**Student:** A reactor etches polysilicon in HBr with two drives, at 13.56 MHz and 100 MHz. The high frequency is meant to set the ion flux and the low frequency the ion energy. But both voltages act on the same plasma. Why should either leave the other's job alone?

**Lecturer:** Neither does so completely, and we can calculate the cross-talk. Call the angular frequencies $\omega_l<\omega_h$ and the positive voltage amplitudes $V_l$ and $V_h$, and define

$$\rho=\frac{\omega_h}{\omega_l},\qquad x=\frac{V_l}{V_h}.$$

The general statement is conditional. If the plasma density scales as $\omega_l^2V_l+\omega_h^2V_h$ and the ion energy as $V_l+V_h$, separate control needs

$$1\ll x\ll\rho^2. \tag{1}$$

The best separation that both controls can have at once is a factor $\rho$, reached at $x=\rho$.

**Student:** You have not said where $\omega^2V$ comes from, what a separation factor is, or how much "$\ll$" demands. I want a model in which I can compute all three.

**Lecturer:** Begin with one drive, in SI units. Between two equal plane electrodes, one of which carries the wafer, put singly charged positive ions of mass $M$ and uniform density $n$, and no negative ions. The electrons, of charge $-e$ and mass $m$, form a rigid slab of the same density and of thickness $d$, displaced by $s\cos\omega t$. The slab leaves two electron-free sheaths of thickness $s(1\pm\cos\omega t)$, each closing once per cycle.

Take the field to be zero at the slab edges. Gauss's law then gives a voltage $enw^2/(2\varepsilon_0)$ across a sheath of thickness $w$, so the two sheath voltages obey

$$U_\pm=\frac{ens^2}{2\varepsilon_0}(1\pm\cos\omega t)^2,\qquad U_+-U_-=V\cos\omega t,\qquad V=\frac{2ens^2}{\varepsilon_0}. \tag{2}$$

Every voltage amplitude in this discussion means the amplitude across the two sheaths in series. The cycle average of $(1\pm\cos\omega t)^2$ is $3/2$, so the mean voltage across each sheath is $3/8$ of the amplitude $V$. We assume that ions cross it without collisions and respond to that mean voltage. The ion energy, defined as the energy gained in the sheath, is then

$$E=\tfrac38\,eV. \tag{3}$$

**Student:** There is no frequency in that.

**Lecturer:** The frequency enters through the heating. Let each electron feel a friction force $-m\nu u$, where $u=-\omega s\sin\omega t$ is the slab velocity and $\nu$ is a collision frequency. Eliminating $ns^2$ with Eq. (2), the mean power per unit area is

$$P=nd\,m\nu\langle u^2\rangle=\tfrac12\,nd\,m\nu\,\omega^2s^2=\frac{\varepsilon_0m\nu d}{4e}\,\omega^2V.$$

Let ions leave for each electrode with the Bohm flux $\Gamma=nu_B$, where $u_B=\sqrt{k_BT_e/M}$ and $T_e$ is the electron temperature. Let each lost ion cost the electrons an energy $E_c$. The power balance $P=2\Gamma E_c$ gives

$$\Gamma=C\omega^2V,\qquad C=\frac{\varepsilon_0m\nu d}{8eE_c}. \tag{4}$$

Here $d$, $\nu$, $T_e$ and $E_c$ are assumed parameters, independent of the drive. Density and flux are therefore proportional to each other.

**Student:** Then at a fixed frequency $\Gamma/E$ is a constant, and one drive cannot separate them. Two is the smallest number that could. How do you combine them?

**Lecturer:** By the premise that defines the two-mode model. Treat each drive as a mode solved as though the other were absent, add the two heating powers, and add the two mean sheath voltages:

$$\Gamma=C\left(\omega_l^2V_l+\omega_h^2V_h\right),\qquad E=\tfrac38\,e\,(V_l+V_h). \tag{5}$$

**Student:** That builds in the answer. The two drives share their sheaths.

**Lecturer:** It builds in the hypothesis of the general statement. The window and the optimum still have to be derived, and afterwards we can drop the addition to see what depends on it.

Ask what fractional change of each output follows from a fractional change of each voltage. Differentiating Eq. (5) gives

$$\begin{pmatrix}d\ln\Gamma\\ d\ln E\end{pmatrix}=J\begin{pmatrix}d\ln V_h\\ d\ln V_l\end{pmatrix},\qquad J=\begin{pmatrix}\dfrac{\rho^2}{\rho^2+x}&\dfrac{x}{\rho^2+x}\\[2ex]\dfrac{1}{1+x}&\dfrac{x}{1+x}\end{pmatrix}. \tag{6}$$

The diagonal entries are the intended responses, and the off-diagonal entries are the cross-talk. Define the separation factor of an output as its intended response divided by its cross-talk:

$$S_\Gamma=\frac{J_{11}}{J_{12}}=\frac{\rho^2}{x},\qquad S_E=\frac{J_{22}}{J_{21}}=x. \tag{7}$$

Separate control means that both are large. The condition $S_E\gg1$ is the left half of Eq. (1), and $S_\Gamma\gg1$ is the right half.

**Student:** So I raise $V_l$ until the energy ignores $V_h$.

**Lecturer:** And the flux starts to follow $V_l$, because

$$S_\Gamma S_E=\rho^2 \tag{8}$$

at every voltage ratio. The frequencies fix the product, and the voltages decide how it is shared. If you demand that both factors be at least some number $Q$, Eq. (7) turns that demand into

$$Q\le x\le\frac{\rho^2}{Q}. \tag{9}$$

This is the window with "$\ll$" made quantitative. It shrinks to a point at $Q=\rho$ and is empty for larger $Q$. For $x<\rho$ the smaller factor is $S_E=x$, and for $x>\rho$ it is $S_\Gamma=\rho^2/x$. In both cases it is below $\rho$. Hence

$$\max_x\,\min(S_\Gamma,S_E)=\rho,\qquad\text{reached at }x=\rho. \tag{10}$$

**Student:** You chose to maximize the smaller factor. I would minimize the total cross-talk, $J_{12}+J_{21}$, and might find another optimum.

**Lecturer:** Try it. Each row of $J$ sums to 1, so the determinant is $D=1-J_{12}-J_{21}$, and your criterion is to maximize $D$. From Eq. (6),

$$D=\frac{x(\rho^2-1)}{(1+x)(\rho^2+x)}=\frac{\rho-1}{\rho+1}\left[1-\frac{(x-\rho)^2}{(1+x)(\rho^2+x)}\right]. \tag{11}$$

The subtracted term is positive except at $x=\rho$, so you arrive at the same point. There the matrix is symmetric:

$$J=\frac{1}{1+\rho}\begin{pmatrix}\rho&1\\1&\rho\end{pmatrix}.$$

Its eigenvector $(1,1)$ has eigenvalue 1: raising both voltages by the same fraction raises both outputs by that fraction. Its eigenvector $(1,-1)$ has eigenvalue $(\rho-1)/(\rho+1)$, which measures how well the voltages push flux and energy in opposite directions.

**Student:** Now give me numbers for the HBr reactor. I doubt that the window is wide.

**Lecturer:** The frequencies give $\rho$ = 7.37 and $\rho^2$ = 54.4. Take an ion mass of 81 amu for HBr$^+$ and hold $V_l+V_h$ at 400 V, so that $E$ = 150 eV. For the model, assume $d$ = 3 cm, $\nu$ = 1.0 × 10⁸ s$^{-1}$, $k_BT_e$ = 3 eV and $E_c$ = 100 eV. The fluxes and the density rest on these assumed values and belong to the model.

With a demand of $Q$ = 5, the window runs from $x$ = 5 to $x$ = 10.9. The table lists these two edges, the balanced point between them, and the two ends of Eq. (1).

| Point | $x$ | $V_l$ (V) | $V_h$ (V) | $\Gamma$ (cm$^{-2}$ s$^{-1}$) | $S_\Gamma$ | $S_E$ | $D$ |
|---|---|---|---|---|---|---|---|
| $x=1$ | 1 | 200 | 200 | 9.47 × 10¹⁵ | 54.4 | 1 | 0.482 |
| $x=Q$ | 5 | 333 | 66.7 | 3.39 × 10¹⁵ | 10.9 | 5 | 0.749 |
| $x=\rho$ | 7.37 | 352 | 47.8 | 2.52 × 10¹⁵ | 7.37 | 7.37 | 0.761 |
| $x=\rho^2/Q$ | 10.9 | 366 | 33.7 | 1.88 × 10¹⁵ | 5 | 10.9 | 0.749 |
| $x=\rho^2$ | 54.4 | 393 | 7.22 | 6.72 × 10¹⁴ | 1 | 54.4 | 0.482 |

At the balanced point the electrons absorb 808 W/m$^2$ and the density is 1.33 × 10¹⁰ cm$^{-3}$. In the first row the energy responds equally to both voltages, and in the last row the flux does.

One separation factor falls as the other rises when we plot both against $x$ at fixed $\rho$ = 7.37, and they cross at $x=\rho$, where both equal $\rho$. Both lie above the horizontal line, the demand $Q$ = 5, only in the narrow window from $x$ = 5 to $x$ = 10.9.

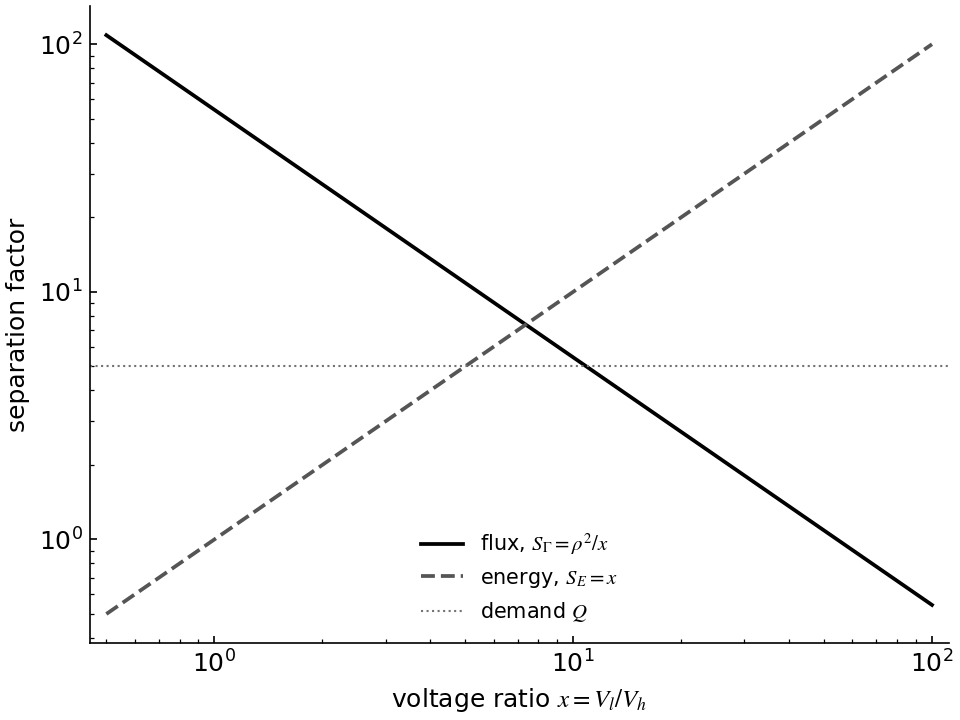

**Student:** Those responses are derivatives. What happens if I double a voltage?

**Lecturer:** Equation (5) is linear in each voltage, so the entries of $J$ at the starting point also give the fractional changes for a finite step. From the balanced point, doubling $V_h$ raises the flux by 88.1% and the energy by 11.9%. Doubling $V_l$ raises the energy by 88.1% and the flux by 11.9%.

**Student:** To me "$\ll$" means a factor of at least 10.

**Lecturer:** Then this pair of frequencies has no window in the model. Equation (9) would require $x$ to be at least 10 and at most 5.44. By Eq. (10), you would have to raise the high frequency to at least 135.6 MHz, or lower the low frequency to at most 10 MHz.

**Student:** But $D$ is not zero. I can turn both knobs together and cancel the cross-talk, so why do I need a window?

**Lecturer:** You can, because the window concerns turning one knob at a time. To turn both, express the targets as voltages:

$$A=\frac{\Gamma}{C\omega_l^2}=V_l+\rho^2V_h,\qquad B=\frac{8E}{3e}=V_l+V_h.$$

Solving these two equations gives

$$V_h=\frac{A-B}{\rho^2-1},\qquad V_l=\frac{\rho^2B-A}{\rho^2-1}. \tag{12}$$

Both amplitudes are positive when $1<A/B<\rho^2$. At fixed energy the flux can therefore range over a factor $\rho^2$. At $x=\rho$ the ratio $A/B$ equals $\rho$, so the balanced point is also the geometric center of that range.

To double its flux at the same energy, you need $V_h$ = 103 V and $V_l$ = 297 V. The ratio is then $x$ = 2.88, below the window for $Q$ = 5. You reach the target, but the energy is now more sensitive to $V_h$.

**Student:** All this came from a rigid slab with friction. How much of it is the general statement?

**Lecturer:** Replace Eq. (5) by

$$\Gamma=F\left(\omega_l^2V_l+\omega_h^2V_h\right),\qquad E=G(V_l+V_h),$$

where $F$ and $G$ are positive differentiable functions with nonzero derivatives. By the chain rule, the first row of $J$ has the common factor $F'/F$ and the second has $G'/G$. These cancel in the ratios, leaving

$$S_\Gamma=\frac{\omega_h^2V_h}{\omega_l^2V_l}=\frac{\rho^2}{x},\qquad S_E=\frac{V_l}{V_h}=x.$$

So Eqs. (7) to (10) hold unchanged, and the two-mode model has the same window and optimum as the general statement. When $F$ and $G$ are simple proportionalities, the matrix (6) and the determinant (11) carry over too. The slab supplies the coefficients $C$ and $3/8$, which set the absolute flux and energy and drop out of the window.

**Student:** You still owe me the shared sheaths. Does the addition follow from the single-drive laws?

**Lecturer:** It does not, and the same slab shows why. Give it both motions at once, $y=s_l\cos\omega_lt+s_h\cos(\omega_ht+\varphi)$. Let the sheath thicknesses be $\bar s\pm y$ with $\bar s=s_l+s_h$, the smallest value that keeps them non-negative for every phase $\varphi$. Then $U_+-U_-=2en\bar sy/\varepsilon_0$, so for $i=l,h$

$$V_i=\frac{2en\bar s\,s_i}{\varepsilon_0},\qquad ns_i^2=\frac{\varepsilon_0V_i^2}{2e(V_l+V_h)}.$$

Products of the two oscillations average to zero because the frequencies differ. Thus $\langle u^2\rangle=(\omega_l^2s_l^2+\omega_h^2s_h^2)/2$, and the mean sheath voltage is $en\left[\bar s^2+(s_l^2+s_h^2)/2\right]/(2\varepsilon_0)$. The same power balance and the same definition of ion energy now give

$$\Gamma=C\,\frac{\omega_l^2V_l^2+\omega_h^2V_h^2}{V_l+V_h},\qquad E=\frac e8\,\frac{3V_l^2+4V_lV_h+3V_h^2}{V_l+V_h}. \tag{13}$$

These reduce to Eqs. (3) and (4) when either amplitude vanishes, just as Eq. (5) does, yet they are not sums of single-drive terms. Differentiating them gives

$$J_{12}=\frac{2x^2}{\rho^2+x^2}-\frac{x}{1+x},\qquad J_{11}=1-J_{12},\qquad S_E=\frac{x(3x^2+6x+1)}{x^2+6x+3}.$$

The flux cross-talk $J_{12}$ vanishes at $x=\sqrt{1+\rho^2}-1$, which is 6.44 for our frequencies. There $|S_\Gamma|$ diverges and $S_E$ = 12.7, so both factors exceed $\rho$.

**Student:** So the ceiling $\rho$ belongs to the additive scalings, and I have to state them along with the result.

**Lecturer:** Yes. Given that density follows $\omega_l^2V_l+\omega_h^2V_h$ and ion energy follows $V_l+V_h$, the two separation factors multiply to $(\omega_h/\omega_l)^2$. Both are large when $1\ll V_l/V_h\ll(\omega_h/\omega_l)^2$. For 13.56 MHz and 100 MHz, the best balanced separation under these premises is a factor of 7.37, reached when $V_l$ is 7.37 times $V_h$.